\section*{Appendix: Acquisition time, matched window and zero filling}

\subsection*{Premises and conventions}

A free induction decay is sampled in quadrature at the times $k\tau$, $k=0,1,\dots,N-1$, where $\tau$ is the dwell time. The acquisition time is $t_{\max}=N\tau$. The data consist of one exponentially decaying resonance and noise,
\begin{equation}
s_k = A\,e^{i\omega_0 k\tau}e^{-ka}+n_k'+i\,n_k'',\qquad a=\frac{\tau}{T_2},
\label{eq:data}
\end{equation}
with $A>0$, so that the signal phase is zero at $k=0$. The symbol $T_2$ denotes the decay constant of the recorded signal, whatever the origin of the decay. The noise is white: all $n_k'$ and $n_k''$ are uncorrelated, with mean zero and variance $\sigma^2$. The number of transients is fixed, and $A$ and $\sigma$ refer to the accumulated data. The dwell time and $\sigma$ stay the same when $N$ is changed.

A real window $w_k$, not zero for all $k$, multiplies the data, and the spectrum is
\begin{equation}
S(\omega)=\sum_{k=0}^{N-1}w_k s_k e^{-i\omega k\tau}.
\label{eq:spectrum}
\end{equation}
The signal-to-noise ratio $\rho$ is the signal part of $\mathrm{Re}\,S(\omega_0)$ divided by the standard deviation of the noise in $\mathrm{Re}\,S(\omega_0)$. For $w_k\ge 0$ the signal part at $\omega_0$ is the maximum of the real line, because at any other frequency each term carries a further factor $\cos[(\omega-\omega_0)k\tau]\le 1$.

\subsection*{Signal-to-noise ratio for a general window}

At $\omega=\omega_0$ the oscillating factors of the signal cancel, and the signal part is $A\sum_k w_k e^{-ka}$. With $\theta_k=\omega_0k\tau$ the noise part is
\begin{equation}
\sum_{k=0}^{N-1}w_k\left(n_k'\cos\theta_k+n_k''\sin\theta_k\right).
\end{equation}
Since the noise values are uncorrelated, their variances add. Each $k$ contributes $\sigma^2w_k^2(\cos^2\theta_k+\sin^2\theta_k)=\sigma^2w_k^2$. Hence
\begin{equation}
\rho[w]=\frac{A}{\sigma}\,
\frac{\sum_{k=0}^{N-1}w_k e^{-ka}}{\left(\sum_{k=0}^{N-1}w_k^2\right)^{1/2}} .
\label{eq:rho}
\end{equation}

\subsection*{Optimum acquisition time without a window}

For $w_k=1$ the numerator of (\ref{eq:rho}) is a geometric sum and the denominator is $\sqrt N$. With
\begin{equation}
x=Na=\frac{t_{\max}}{T_2}
\end{equation}
and $N=x/a$ this gives
\begin{equation}
\rho_{\rm u}(x)=\frac{A}{\sigma}\,\frac{\sqrt a}{1-e^{-a}}\,f(x),
\qquad f(x)=\frac{1-e^{-x}}{\sqrt x}.
\label{eq:unweighted}
\end{equation}
The prefactor does not depend on $N$, so the acquisition time enters through $f$ alone. Treating $x$ as continuous, one finds
\begin{equation}
f'(x)=\frac{e^{-x}}{\sqrt x}-\frac{1-e^{-x}}{2x^{3/2}}
=\frac{e^{-x}}{2x^{3/2}}\,g(x),\qquad g(x)=1+2x-e^{x}.
\label{eq:derivative}
\end{equation}
The sign of $f'$ is that of $g$. The function $g$ starts from $g(0)=0$, rises up to $x=\ln 2$, where $g'=2-e^x$ vanishes, and then falls without bound. It therefore has exactly one positive zero $x_*$, and it is positive below $x_*$ and negative above. Thus $f$ rises up to $x_*$ and falls afterwards, and its maximum is at
\begin{equation}
e^{x_*}=1+2x_* .
\label{eq:optimum}
\end{equation}
The numerical root is $x_*=$ 1.256. Inserting $1-e^{-x_*}=2x_*/(1+2x_*)$ gives the maximum
\begin{equation}
f(x_*)=\frac{2\sqrt{x_*}}{1+2x_*},
\label{eq:fmax}
\end{equation}
which equals 0.6382. For integer $N$ the best choice is one of the two integers adjacent to $x_*/a$, or $x_*/a$ itself if it is an integer, because $f$ is monotonic on either side of $x_*$.

\subsection*{Matched window}

The Cauchy--Schwarz inequality, applied to the real sequences $w_k$ and $e^{-ka}$, reads
\begin{equation}
\sum_{k=0}^{N-1}w_k e^{-ka}\le
\left(\sum_{k=0}^{N-1}w_k^2\right)^{1/2}
\left(\sum_{k=0}^{N-1}e^{-2ka}\right)^{1/2}.
\end{equation}
Equality holds if and only if $w_k=c\,e^{-ka}$ with $c>0$. Division by the first factor on the right and comparison with (\ref{eq:rho}) show that the window $e^{-k\tau/T_2}$ gives the largest ratio among all real windows,
\begin{equation}
\rho_{\rm m}(x)=\frac{A}{\sigma}
\left(\frac{1-e^{-2x}}{1-e^{-2a}}\right)^{1/2}.
\label{eq:matched}
\end{equation}
This expression increases with $x$. With the matched window a longer acquisition thus raises the ratio, towards the limit $\rho_{\rm m}(\infty)$.

The best unweighted ratio is compared with this limit by dividing (\ref{eq:unweighted}) at $x_*$ by (\ref{eq:matched}) at $x\to\infty$. Since $1-e^{-2a}=(1-e^{-a})(1+e^{-a})$,
\begin{equation}
\frac{\rho_{\rm u}(x_*)}{\rho_{\rm m}(\infty)}
=f(x_*)\left(a\,\frac{1+e^{-a}}{1-e^{-a}}\right)^{1/2}
\longrightarrow \sqrt2\,f(x_*)\qquad(a\to0).
\label{eq:ratio}
\end{equation}
The limiting value is 0.903.

The acquisition time $x=t_{\max}/T_2$ is varied in the plot of $\rho_{\rm u}$ and $\rho_{\rm m}$, both divided by $\rho_{\rm m}(\infty)$ and taken in the limit $a\to0$. The two ratios nearly coincide for short acquisitions. Without a window the ratio passes through its maximum at $x_*=$ 1.26 and then falls, while with the matched window it keeps rising and levels off towards 1.

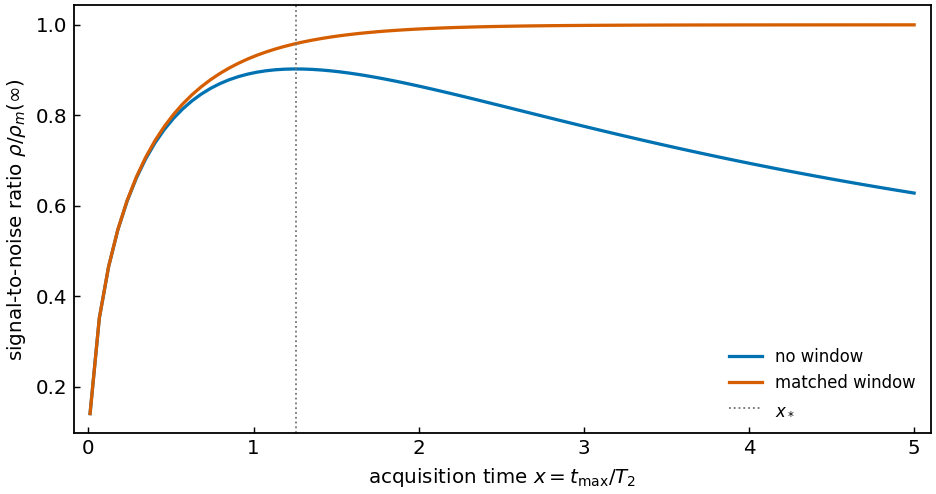

\subsection*{Line width}

For the line shape let $\tau\to0$ and $t_{\max}\to\infty$. Then $\tau$ times the signal sum in (\ref{eq:spectrum}) becomes an integral. For a total decay rate $r$ and an offset $\delta=\omega-\omega_0$ its real part is
\begin{equation}
A\int_0^\infty e^{-rt}\cos(\delta t)\,dt=\frac{A\,r}{r^2+\delta^2}.
\label{eq:lorentz}
\end{equation}
It falls to half its maximum at $\delta=\pm r$, so the full width at half maximum, expressed as a frequency in hertz, is $2r/(2\pi)=r/\pi$. Without a window $r=1/T_2$. The matched window multiplies one factor $e^{-t/T_2}$ by another, so that $r=2/T_2$. The widths are
\begin{equation}
\Delta\nu=\frac{1}{\pi T_2},\qquad
\Delta\nu_{\rm m}=\frac{2}{\pi T_2}=2\,\Delta\nu .
\label{eq:widths}
\end{equation}
The matched window doubles the line width.

\subsection*{Zero filling}

Let $s_k$ now stand for any $N$ complex data, windowed or not, and set $s_k=0$ for $N\le k\le M-1$. The spectrum on $M$ points, spaced by $1/(M\tau)$ in frequency, is
\begin{equation}
S_m=\sum_{k=0}^{M-1}s_ke^{-2\pi imk/M},\qquad m=0,\dots,M-1 .
\end{equation}
The added zeros contribute nothing to the sum. Zero filling therefore changes the set of frequencies at which (\ref{eq:spectrum}) is evaluated, and leaves the function $S(\omega)$, its line width and $\rho$ as they were.

To find what the real part $R_m=\mathrm{Re}\,S_m$ contains, take the complex conjugate of $S_m$ and replace $k$ by $-k$ modulo $M$. Then $R_m=(S_m+S_m^*)/2$ is the discrete Fourier transform of
\begin{equation}
h_k=\frac12\left(s_k+s^*_{-k\,{\rm mod}\,M}\right).
\label{eq:hermitian}
\end{equation}

Without zero filling, $M=N$, and $h_k=(s_k+s^*_{N-k})/2$ for $k\ge1$. Early and late samples are mixed. All data with $s_{-k\,{\rm mod}\,N}=-s_k^*$ give $R_m=0$ for every $m$, so the real spectrum does not determine the data.

With one zero filling, $M=2N$. The signal is causal: it has no samples at negative times, which correspond to the indices $N+1,\dots,2N-1$, and these hold zeros. For $1\le k\le N-1$ the second term of (\ref{eq:hermitian}) therefore vanishes, and
\begin{equation}
h_0=\mathrm{Re}\,s_0,\qquad h_k=\frac{s_k}{2}\quad(1\le k\le N-1),\qquad h_N=0 .
\end{equation}
The inverse transform $h_k=(2N)^{-1}\sum_mR_me^{2\pi imk/(2N)}$ then returns the data from the real spectrum,
\begin{equation}
s_k=\frac1N\sum_{m=0}^{2N-1}R_m\,e^{\pi imk/N}\quad(1\le k\le N-1),\qquad
\mathrm{Re}\,s_0=\frac1{2N}\sum_{m=0}^{2N-1}R_m .
\label{eq:recover}
\end{equation}
The one datum not recovered is $\mathrm{Im}\,s_0$. It adds the same constant $i\,\mathrm{Im}\,s_0$ to every $S_m$ and so shifts the baseline of the imaginary spectrum. The $2N$ values $R_m$ obey one constraint, $h_N=0$, and carry the remaining $2N-1$ real numbers of the data. Since $\mathrm{Im}\,s_0$ does not enter the real spectrum at any frequency, these numbers fix $\mathrm{Re}\,S(\omega)$ everywhere. Further zero filling interpolates the real spectrum and adds no information.

\subsection*{Numerical illustration}

Consider a model $^{29}$Si resonance of a silicon crystal with exponential decay and an assumed full width of $\Delta\nu=$ 100 Hz. The resonance is placed at $\omega_0=0$, the dwell time is 10 µs, and the ratio $A/\sigma$ is assumed to be 0.5. From (\ref{eq:widths}), $T_2=1/(\pi\Delta\nu)=$ 3.18 ms.

Without a window the optimum acquisition time is $x_*T_2=$ 4.00 ms, and $x_*/a=$ 399.93. Of the two adjacent integers, $N=$ 400 gives the larger $f(Na)$. Equation (\ref{eq:unweighted}) then yields $\rho_{\rm u}=$ 5.70.

If $N=$ 960 samples are recorded instead, $t_{\max}=$ 9.60 ms and $x=$ 3.02. The unweighted ratio drops to 4.89, while the matched window gives $\rho_{\rm m}=$ 6.31 by (\ref{eq:matched}). This is 1.11 times the best unweighted value. The price is the line width, which in the limit of (\ref{eq:widths}) grows from 100 Hz to 200 Hz.

One zero filling extends these 960 samples to 1920 points and reduces the frequency spacing from 104 Hz to 52.1 Hz. The real spectrum of the model line then contains all recorded data except $\mathrm{Im}\,s_0$.